# Alignment shift from a tilted groove floor

The comments below belong to one line. A reflective phase mark of pitch $P$ has grooves of width $w$, whose floor has mean optical depth $d$ and an optical-depth change $D$ from one wall to the other. Read at wavelength $\lambda$ through its orders $+n$ and $-n$, it appears displaced, to first order in $D$, by

$$s_n=\frac{P D}{2n\lambda}\,K(q)\,\cot\frac{2\pi d}{\lambda},\qquad K(q)=\frac1q-\cot q,\qquad q=\frac{\pi n w}{P}. \tag{1}$$

**On "phase mark": the premises.** The light is a scalar wave at normal incidence. Land and groove floor reflect with the same complex amplitude, which is set to 1 because a common factor cancels later. The walls are vertical, at $x=\pm w/2$ in the period centred on $x=0$, and they contribute no light of their own. Each point of the mark multiplies the incident wave by a local phase factor, the same for all orders. The order number $n$ is a positive integer, and $0<w<P$.

**On "optical depth": one way or two?** Here $d$ is the one-way depth times the refractive index of the medium in the groove. Light goes down and up, so the path difference is twice the optical depth. The floor profile is

$$d(x)=d+D\,\frac{x}{w},\qquad |x|<\frac w2,$$

which has mean $d$ and total change $D$. Positive $D$ means that the floor is deeper on the $+x$ side. With the time factor $e^{-i\omega t}$, the phase from the floor is

$$\frac{4\pi d(x)}{\lambda}=\varphi+\delta\,\frac{x}{w},\qquad \varphi=\frac{4\pi d}{\lambda},\qquad \delta=\frac{4\pi D}{\lambda}. \tag{2}$$

The reflected field $r(x)$ is therefore 1 on the land and $e^{i(\varphi+\delta x/w)}$ on the floor.

**On the order amplitudes: where did the land go?** Write $g=2\pi n/P$ and define

$$r(x)=\sum_m c_m e^{2\pi i m x/P},\qquad c_n=\frac1P\int_{\text{period}} r(x)\,e^{-igx}\,dx .$$

For $n\neq0$ the integral of $e^{-igx}$ over a whole period is zero. The land integral is thus minus the integral of the same exponential over the groove:

$$\int_{\text{land}}e^{-igx}dx=-\int_{-w/2}^{w/2}e^{-igx}dx=-w\,S(q),\qquad S(u)=\frac{\sin u}{u},$$

because $gw/2=q$. The land acts as a groove-shaped source of amplitude $-1$.

**On the floor integral: tilt as a change of argument.** The tilt is linear in $x$, so it joins the exponent of the Fourier kernel:

$$\int_{-w/2}^{w/2}e^{i\varphi}e^{i(\delta/w-g)x}dx=e^{i\varphi}\,w\,S\!\left(q-\frac{\delta}{2}\right).$$

Here $S$ is even, so the sign of its argument is free. Adding the land gives, for any $\delta$,

$$c_{n}=\frac wP\left[e^{i\varphi}S\!\left(q-\frac\delta2\right)-S(q)\right],\qquad c_{-n}=\frac wP\left[e^{i\varphi}S\!\left(q+\frac\delta2\right)-S(q)\right]. \tag{3}$$

The second form follows from the first by $q\to-q$ and the evenness of $S$. The two differ by the sign of $\delta$ alone:

$$c_{-n}(\delta)=c_n(-\delta). \tag{4}$$

**On "apparent shift": what is being read.** The sensor passes the orders $+n$ and $-n$ with equal transfer factors and blocks all others. Referred to mark coordinates, the intensity is proportional to

$$\left|c_ne^{igx}+c_{-n}e^{-igx}\right|^2=|c_n|^2+|c_{-n}|^2+2|c_nc_{-n}|\cos(2gx+\theta),\qquad \theta=\arg\left(c_n\overline{c_{-n}}\right).$$

A fringe maximum lies at $2gx+\theta=0$. A flat floor has $c_n=c_{-n}$, hence $\theta=0$ and a maximum at the groove centre. The apparent shift is the displacement of that maximum:

$$s_n=-\frac{\theta}{2g}=-\frac{P\,\theta}{4\pi n}. \tag{5}$$

The fringe period is $\pi/g=P/(2n)$, so $s_n$ is defined modulo $P/(2n)$. The choice $-\pi<\theta\le\pi$ puts it within $P/(4n)$ of the groove centre.

The sign in (5) can be checked with a real displacement. Moving the whole mark by $a$ replaces $r(x)$ by $r(x-a)$ and $c_{\pm n}$ by $c_{\pm n}e^{\mp iga}$. Then $\theta$ changes by $-2ga$, and (5) returns $+a$.

**On "first order in $D$": what comes next?** By (4),

$$\theta(\delta)=\arg c_n(\delta)-\arg c_n(-\delta),$$

which is odd in $\delta$. If $c_n(0)\neq0$, the argument is a smooth function of $\delta$ near zero, and its expansion holds odd powers alone:

$$\theta=2\delta\;\mathrm{Im}\,\frac{c_n'(0)}{c_n(0)}+O(\delta^3). \tag{6}$$

The prime on $c_n$ denotes $d/d\delta$, and the step uses $\arg c=\mathrm{Im}\log c$. There is no quadratic term. The condition $c_n(0)\ne0$ means $S(q)\neq0$ and $e^{i\varphi}\neq1$: neither $nw/P$ nor $2d/\lambda$ may be an integer.

**On the factor $1/q-\cot q$.** Differentiating (3) at $\delta=0$ gives

$$\frac{c_n'(0)}{c_n(0)}=-\frac12\,\frac{S'(q)}{S(q)}\,\frac{e^{i\varphi}}{e^{i\varphi}-1}.$$

The logarithmic derivative of $S$ is

$$\frac{S'(q)}{S(q)}=\frac{d}{dq}\left(\log|\sin q|-\log q\right)=\cot q-\frac1q=-K(q).$$

The bracket in (1) is thus the relative rate at which the groove's diffraction envelope falls with $q$. The tilt moves that envelope in opposite directions for the two orders.

**On the factor $\cot(2\pi d/\lambda)$.** Take $e^{i\varphi/2}$ out of the denominator:

$$\frac{e^{i\varphi}}{e^{i\varphi}-1}=\frac{e^{i\varphi/2}}{2i\sin(\varphi/2)}=\frac12-\frac i2\cot\frac\varphi2 .$$

The real part, $\tfrac12$, changes the magnitudes of the two orders in opposite senses. The imaginary part changes their phases, and the phases carry the shift. Therefore

$$\mathrm{Im}\,\frac{c_n'(0)}{c_n(0)}=-\frac14K(q)\cot\frac\varphi2,\qquad \theta=-\frac\delta2K(q)\cot\frac\varphi2+O(\delta^3).$$

**On the prefactor.** Insert this $\theta$ into (5):

$$s_n=\frac{\delta}{4g}K(q)\cot\frac\varphi2=\frac{4\pi D}{\lambda}\cdot\frac{P}{8\pi n}\,K(q)\cot\frac{2\pi d}{\lambda}=\frac{PD}{2n\lambda}K(q)\cot\frac{2\pi d}{\lambda}.$$

This is (1), with a remainder of order $D^3$ at fixed $d$, $w$, $P$, $\lambda$ and $n$.

**On the sign: does the time convention matter?** With $e^{+i\omega t}$ the field $r$ becomes $\overline r$, and $c_n$ becomes $\overline{c_{-n}}$. The product $c_n\overline{c_{-n}}$ turns into $\overline{c_{-n}}\,c_n$, which is the same number. The sign of (1) is thus independent of the convention.

For $0<q<\pi$ the factor $K$ is positive. Indeed $K=(\sin q-q\cos q)/(q\sin q)$, where the numerator is zero at $q=0$ and has derivative $q\sin q>0$. In that range of $q$, and for $0<d<\lambda/4$, the mark appears displaced toward the deeper side of the floor.

**On plausibility: a centroid check.** Let $q\to0$ and $d/\lambda\to0$, with $|D|\ll d$. Then $K(q)\to q/3$ and $\cot(2\pi d/\lambda)\to\lambda/(2\pi d)$, so (1) becomes

$$s_n\to\frac{PD}{2n\lambda}\cdot\frac{\pi n w}{3P}\cdot\frac{\lambda}{2\pi d}=\frac{wD}{12\,d}.$$

The centroid of the depth profile is

$$\frac{\int_{-w/2}^{w/2}x\,d(x)\,dx}{\int_{-w/2}^{w/2}d(x)\,dx}=\frac{Dw^2/12}{d\,w}=\frac{wD}{12\,d}.$$

The two agree in sign and in factor. In this limit the order number drops out.

**On "mean depth": what if the depth is taken at a wall?** Let $d_L$ be the optical depth at $x=-w/2$. Then $d=d_L+D/2$. Putting $d_L$ for $d$ in (1) changes the cotangent by an amount of order $D$ and the shift by an amount of order $D^2$. The first-order result is the same, but the cubic remainder belongs to the mean depth.

**On $d=\lambda/4$: is the zero a first-order accident?** At this depth $e^{i\varphi}=-1$, and (3) reads

$$c_{\pm n}=-\frac wP\left[S\!\left(q\mp\frac\delta2\right)+S(q)\right].$$

Both amplitudes are real. As long as the two brackets have the same sign, which holds for small enough $\delta$ when $S(q)\neq0$, $\theta$ is zero. The shift then vanishes to all orders in $D$. The tilt still makes the magnitudes of the two orders unequal, and this lowers the fringe contrast without moving the fringe.

**On $d$ near $\lambda/2$: what replaces the divergence?** The cotangent diverges because $c_n(0)\to0$: light from floor and land returns in phase, and the flat mark stops diffracting. The step to (6) is then lost, but (3) still stands. Set

$$\eta=\frac{2\pi d}{\lambda}-\pi,$$

so that $e^{i\varphi}=e^{2i\eta}$, and let $\eta$ and $\delta$ tend to zero together at a fixed ratio. Expanding (3) to first order in both, with $S'=-KS$, gives

$$\frac Pw\,c_{\pm n}\simeq 2i\eta S\mp\frac\delta2S'=2iS\left(\eta\mp\frac{i\delta K}{4}\right),$$

$$c_n\overline{c_{-n}}\simeq\frac{4w^2S^2}{P^2}\left(\eta-\frac{i\delta K}{4}\right)^2 .$$

The phase of the square is $-2\arctan[\delta K/(4\eta)]$ modulo $2\pi$. By (5),

$$s_n\simeq\frac{P}{2\pi n}\arctan\frac{\pi D K(q)}{\lambda\,\eta}. \tag{7}$$

For a small argument the arctangent equals its argument, and (7) returns (1) with $\cot(2\pi d/\lambda)\simeq1/\eta$. For a large argument the shift tends to $\pm P/(4n)$, half a fringe period. At $\eta=0$ the two signs denote the same fringe pattern. Since $|\arctan y|<|y|$ for $y\ne0$, the linear formula overstates the magnitude in this limit. The linear result requires $|\pi DK/(\lambda\eta)|\ll1$ here.

**On reading several orders: can a tilt pass for a displacement?** A real displacement gives the same $s_n$ in every order. A tilt gives an $s_n$ that depends on $n$ through $K(q)/n$. For $w=P/2$ and odd $n$, $\cot q=0$ and $K=2/(\pi n)$, so

$$s_n=\frac{PD}{\pi n^2\lambda}\cot\frac{2\pi d}{\lambda}.$$

Orders 1, 3 and 5 then report shifts in the ratio $1:\tfrac19:\tfrac1{25}$, all of one sign. For other widths $K(q)$ can change sign from one order to the next, as the following numbers show.

**On magnitudes: a mark of 16 µm pitch read in orders 1, 3 and 5.** The model mark has an assumed groove width of 7 µm and an assumed optical-depth change $D$ of 1 nm across the floor. The wavelength is assumed to be 633 nm. Two assumed mean optical depths are compared: 100 nm, and 316 nm, which is 0.50 nm short of $\lambda/2$. "Linear" is (1); "full" is (5) with the amplitudes (3).

| Order $n$ | $q$ | $K(q)$ | Linear $s_n$ (nm), $d$ = 100 nm | Full $s_n$ (nm), $d$ = 100 nm | Linear $s_n$ (nm), $d$ = 316 nm | Full $s_n$ (nm), $d$ = 316 nm |
|---|---|---|---|---|---|---|
| 1 | 1.37 | 0.529 | 4.36 | 4.36 | -1346.2 | -1238.4 |
| 3 | 4.12 | −0.426 | -1.17 | -1.17 | 361.3 | 341.6 |
| 5 | 6.87 | −1.35 | -2.23 | -2.23 | 688.1 | 475.5 |

At the smaller depth, order 1 moves toward the deeper side of the floor, while orders 3 and 5 move the other way. Orders 1 and 3 disagree by 5.53 nm, where a real displacement would give zero. The relative difference between full and linear shift in order 5 is 9.6 × 10⁻⁵.

At the larger depth the cotangent is negative, so every sign reverses. The linear formula now overstates the magnitude in all three orders, in order 5 by a factor of 1.45. The full shift in order 5 stays below its limit $P/(4n)$ of 800 nm.

As the tilt grows, the full shift in order 5 bends away from the linear formula and levels off below $P/(4n)$, while the linear result crosses that limit and keeps rising. Both are plotted against $D$ at a fixed mean optical depth of 316 nm, with $P$ = 16 µm, $w$ = 7 µm and $\lambda$ = 633 nm.

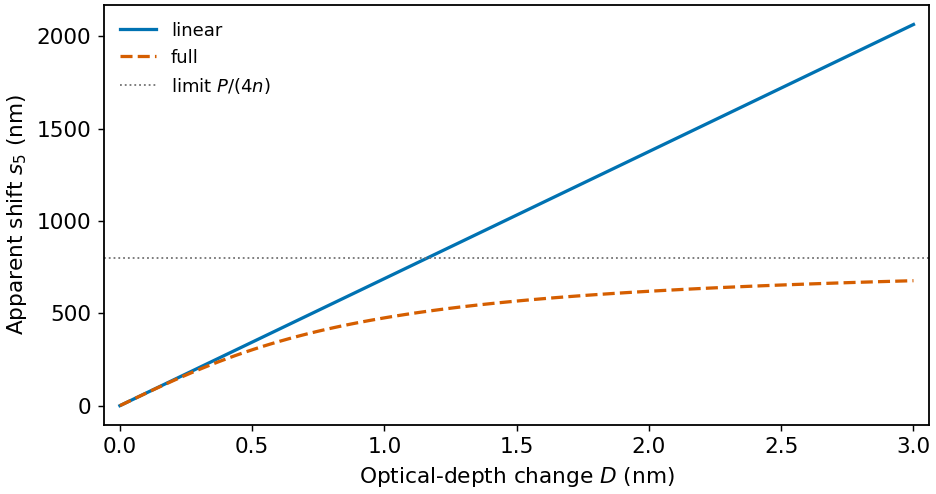

